Which terrace has to feed the steps for a step train to stay regular during MOVPE of InP?

QUESTION

I am modelling metal-organic growth on InP(001) with a miscut of 0.2°. The surface is a staircase of straight, parallel steps, and growth proceeds by step flow. Each terrace hands a fraction f_L of its material to the step that bounds it on the uphill side, and the remaining fraction f_U to the step on the downhill side. Seen from a step, f_L therefore belongs to feeding from its lower terrace and f_U to feeding from its upper terrace.

If the step spacing is slightly uneven, does growth even it out or make it worse? How fast does this happen, and how thick a film does it take before two steps meet?

ANSWER

Short version: a perturbation with phase advance k per step has an amplitude that changes at the rate

  Re s(k) = −F (f_L − f_U)(1 − cos k),

where F is the growth rate in monolayers per time. The train is stable for f_L > f_U, neutral for f_L = f_U, and bunches for f_U > f_L. Feeding from the upper terrace thus destabilises the train when it supplies more than half of the material. The derivation follows.

1. Premises and conventions

The x axis points down the staircase. Step n sits at x_n, with x_n < x_(n+1), and every step has the height h. The terrace between steps n and n+1 has the width

  w_n = x_(n+1) − x_n.

It is the lower terrace of step n and the upper terrace of step n+1. The mean width is l. For a miscut angle θ, tan θ = h/l.

A "monolayer" means a layer of thickness h, containing ρ InP formula units per area. The premises are:

(a) Material for F monolayers per time arrives uniformly on the terraces, after subtraction of whatever desorbs.
(b) All of it is built in at steps. No islands nucleate.
(c) A terrace delivers the fraction f_L to its uphill step and f_U to its downhill step, with f_L + f_U = 1. The fractions are the same for all terraces and do not depend on the width. Section 6 relaxes this last point.
(d) The steps stay straight, and no two have met yet.

"Bunching" here means that the spread of the terrace widths grows until steps meet.

2. The velocity of a step

Take a unit length along the step. Terrace n collects Fρw_n formula units per time. Step n receives f_L Fρw_n from this terrace, which is its lower one, and f_U Fρw_(n−1) from terrace n−1, which is its upper one.

When step n advances by dx_n, it covers an area dx_n with a new layer, which takes ρ dx_n formula units. Equating supply and consumption and dividing by ρ gives

  dx_n/dt = F [ f_L w_n + f_U w_(n−1) ].  (1)

For equal widths w_n = l, every step moves at Fl, because f_L + f_U = 1. Steps then pass a fixed point at the rate Fl/l = F, and each passage raises the surface by h. The film grows at G = Fh, as the definition of F requires.

3. Growth rate of a perturbation

Write the positions as a regular moving train plus a displacement:

  x_n = nl + Flt + y_n.

The widths become w_n = l + y_(n+1) − y_n. Inserting them in (1) and cancelling Fl on both sides leaves

  dy_n/dt = F [ f_L (y_(n+1) − y_n) + f_U (y_n − y_(n−1)) ].  (2)

Equation (1) is linear in the positions, so nothing has been dropped in this step. Equation (2) holds for displacements of any size until two steps meet.

Its coefficients do not depend on n, so try

  y_n = A exp(ikn + st), with −π < k ≤ π.

Then y_(n+1) = e^(ik) y_n and y_(n−1) = e^(−ik) y_n. Dividing (2) by y_n gives

  s = F [ f_L (e^(ik) − 1) + f_U (1 − e^(−ik)) ].

Now use e^(±ik) = cos k ± i sin k and collect the parts:

  real part: F [ −f_L (1 − cos k) + f_U (1 − cos k) ]
  imaginary part: F [ f_L sin k + f_U sin k ] = F sin k.

Hence

  s(k) = −F (f_L − f_U)(1 − cos k) + iF sin k.  (3)

The real part sets the change of amplitude. The factor 1 − cos k is positive for every k except k = 0, which is a rigid shift of the whole train and alters no width. The sign of f_L − f_U therefore decides the fate of all other modes together:

  f_L > f_U: every uneven spacing decays.
  f_L = f_U: amplitudes stay constant.
  f_L < f_U: every uneven spacing grows.

The widths follow the same law as the displacements, since y_(n+1) − y_n = (e^(ik) − 1) y_n has the same time factor.

The plot below shows the real part of (3), divided by F, against the phase advance k for five values of f_U, with f_L = 1 − f_U. For f_U above 1/2 the whole curve lies above zero apart from its end at k = 0, and for f_U below 1/2 it lies below. In both cases the amplitude changes fastest at k = π, where wide and narrow terraces alternate.

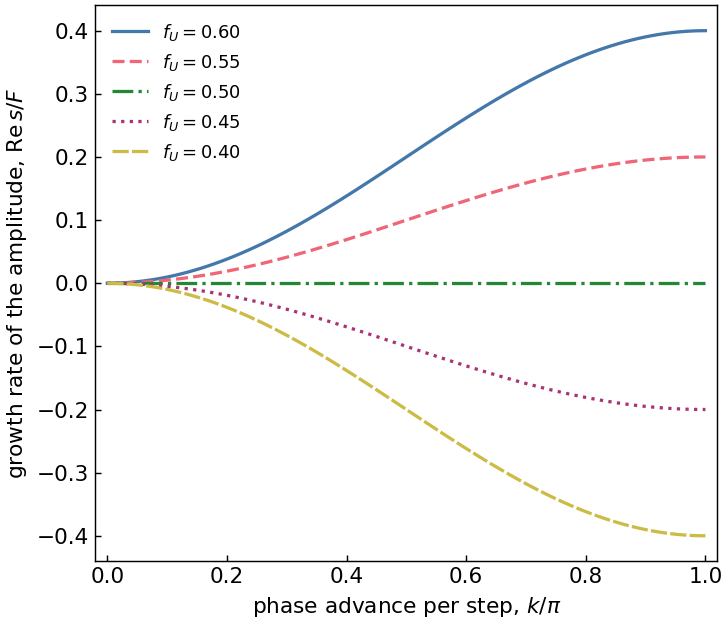

The mechanism can be read from (1). Suppose one terrace is too wide. Its uphill step gains velocity through f_L and moves into the terrace, which narrows it. Its downhill step gains velocity through f_U and moves away, which widens it. The stronger of the two effects wins.

4. What the imaginary part does

A line of constant phase obeys kn + Ft sin k = constant. The pattern thus moves through the step numbers at dn/dt = −F (sin k)/k. The train itself moves downhill at Fl, so in the laboratory frame the pattern has the velocity

  Fl [ 1 − (sin k)/k ].

For k → 0 this tends to zero: a long-wave pattern stands still while the steps run through it. For k = π the bracket equals 1, and the pattern travels with the steps. The imaginary part moves the pattern and leaves its amplitude alone.

5. A second proof, without modes

Let N terraces form a periodic train, and let u_n = w_n − l be the deviation of a width from the mean. Subtracting (1) for step n from (1) for step n+1 gives

  du_n/dt = F [ f_L (u_(n+1) − u_n) + f_U (u_n − u_(n−1)) ].

As a measure of disorder take V = ½ Σ u_n², summed over the N terraces. Then

  dV/dt = Σ u_n du_n/dt.

Define Q = Σ u_n² and C = Σ u_n u_(n+1). Periodicity also gives Σ u_n u_(n−1) = C, so

  dV/dt = F [ f_L (C − Q) + f_U (Q − C) ] = −F (f_L − f_U)(Q − C).

Expanding the square shows that Σ (u_(n+1) − u_n)² = 2Q − 2C. Therefore

  dV/dt = −½ F (f_L − f_U) Σ (u_(n+1) − u_n)².  (4)

The sum is positive unless all widths are equal. Disorder falls for f_L > f_U and rises for f_L < f_U, in agreement with (3).

For f_L < f_U one can also show that steps must meet. The periodic train admits the phases k = 2πm/N with integer m. The deviations u_n sum to zero, so they contain no k = 0 part. By Parseval's theorem V is a sum of non-negative mode contributions, each growing as exp(2t Re s). The slowest of them has k = 2π/N, so

  V(t) ≥ V(0) exp[ 2F (f_U − f_L)(1 − cos(2π/N)) t ].

On the other hand, as long as no width is negative, Σ w_n² ≤ (Σ w_n)² = N²l². This gives

  V = ½ (Σ w_n² − Nl²) ≤ ½ N(N − 1) l².

A growing exponential cannot stay below a fixed bound. Any initially uneven finite train with f_U > f_L therefore has a terrace that closes after a finite time.

6. Where the fractions come from, and what if they depend on width?

Replace premise (c) by a diffusion model. Let z run from 0 at the uphill step of a terrace to w at its downhill step. The adatom density is c(z), the diffusion coefficient D, and the arrival rate per area Fρ. Assume that c is stationary, that the motion of the steps is neglected while c is calculated, and that every step has the same equilibrium density c_e. With u = c − c_e,

  D u'' = −Fρ,
  D u'(0) = κ_L u(0),
  −D u'(w) = κ_U u(w).

Here κ_L is the attachment coefficient for atoms reaching a step from its lower terrace, and κ_U the one for atoms from its upper terrace. Both are positive.

Call the flux into the uphill step J = D u'(0). Integrating twice gives

  u(z) = J/κ_L + (Jz − ½Fρz²)/D.

The flux into the downhill step is the rest, Fρw − J, and it must equal κ_U u(w). Multiply this condition by D/κ_U and introduce the lengths b_L = D/κ_L and b_U = D/κ_U:

  b_U (Fρw − J) = J b_L + Jw − ½Fρw².

Solving for J and dividing by the total supply Fρw gives

  f_L(w) = (b_U + w/2) / (w + b_L + b_U),
  f_U(w) = (b_L + w/2) / (w + b_L + b_U).  (5)

In the limit w/(b_L + b_U) → 0 the fractions lose their dependence on width, and f_L → κ_L/(κ_L + κ_U). This limit justifies premise (c) within the diffusion model.

For a general width, define g_L(w) = w f_L(w) and g_U(w) = w f_U(w). The step velocity is

  dx_n/dt = F [ g_L(w_n) + g_U(w_(n−1)) ].

To first order in small displacements, this gives (2) again, with f_L and f_U replaced by the slopes g_L'(l) and g_U'(l). These slopes also add up to 1, because g_L + g_U = w. The algebra of section 3 carries over, and

  Re s = −F [ g_L'(l) − g_U'(l) ] (1 − cos k).

What counts is how an additional bit of terrace width is shared. From (5),

  g_L − g_U = w (b_U − b_L)/(w + b_L + b_U),

and differentiation at w = l gives

  g_L' − g_U' = (b_U − b_L)(b_L + b_U)/(l + b_L + b_U)².  (6)

The sign is that of b_U − b_L, which is also the sign of f_L(l) − f_U(l). The criterion survives: the train is stable if atoms attach more easily from the lower terrace (κ_L > κ_U), and unstable in the opposite case. The rate changes, however. It is smaller than the one obtained by putting f_L(l) and f_U(l) into (3), by the factor (b_L + b_U)/(l + b_L + b_U).

7. Numbers for the 0.2° surface

Return to constant fractions. The step height is an assumed model value, h = 0.3 nm. The chosen film growth rate is G = 0.24 nm/s. For the feeding I assume f_U = 0.55, hence f_L = 0.45, which is an unstable case. The results belong to this model train and are not measured properties of InP.

Mean terrace width:

  l = h/tan θ = 85.9 nm.

Growth rate in monolayers:

  F = G/h = 0.800 s⁻¹.

The factor 1 − cos k is largest at k = π, where it equals 2. In this fastest mode wide and narrow terraces alternate:

  w_n = l [ 1 + r(t)(−1)^n ].

Since sin π = 0, the rate is real:

  s(π) = 2F (f_U − f_L) = 0.160 s⁻¹.

Let the relative modulation start at an assumed r(0) = 0.01. The narrow terraces close when r reaches 1. Because (2) is linear for displacements of any size, the exponential law may be used right up to that moment:

  t_c = ln[1/r(0)] / s(π) = 28.8 s.

The film deposited by then has the thickness

  d_c = G t_c = h ln[1/r(0)] / [2(f_U − f_L)] = 6.91 nm,

or 23.0 monolayers. The growth rate G has cancelled from the last formula: with fixed fractions, faster growth shortens the time to the first meeting but not the film thickness.

At that moment the wide terraces measure 2l = 172 nm, and the steps have met in pairs.

Now exchange the two fractions, so that the lower terrace supplies 0.55 of the material and the upper one 0.45. The rate changes sign. After the same 6.91 nm of film the modulation has dropped from 0.01 to

  r = r(0) exp[−2F (f_U − f_L) t_c] = 1.00 × 10⁻⁴,

where f_U and f_L in the exponent keep their values from before the exchange. The same surface, growth rate and initial unevenness thus give paired steps in one case and a more regular train in the other. The sign of f_L − f_U makes the difference.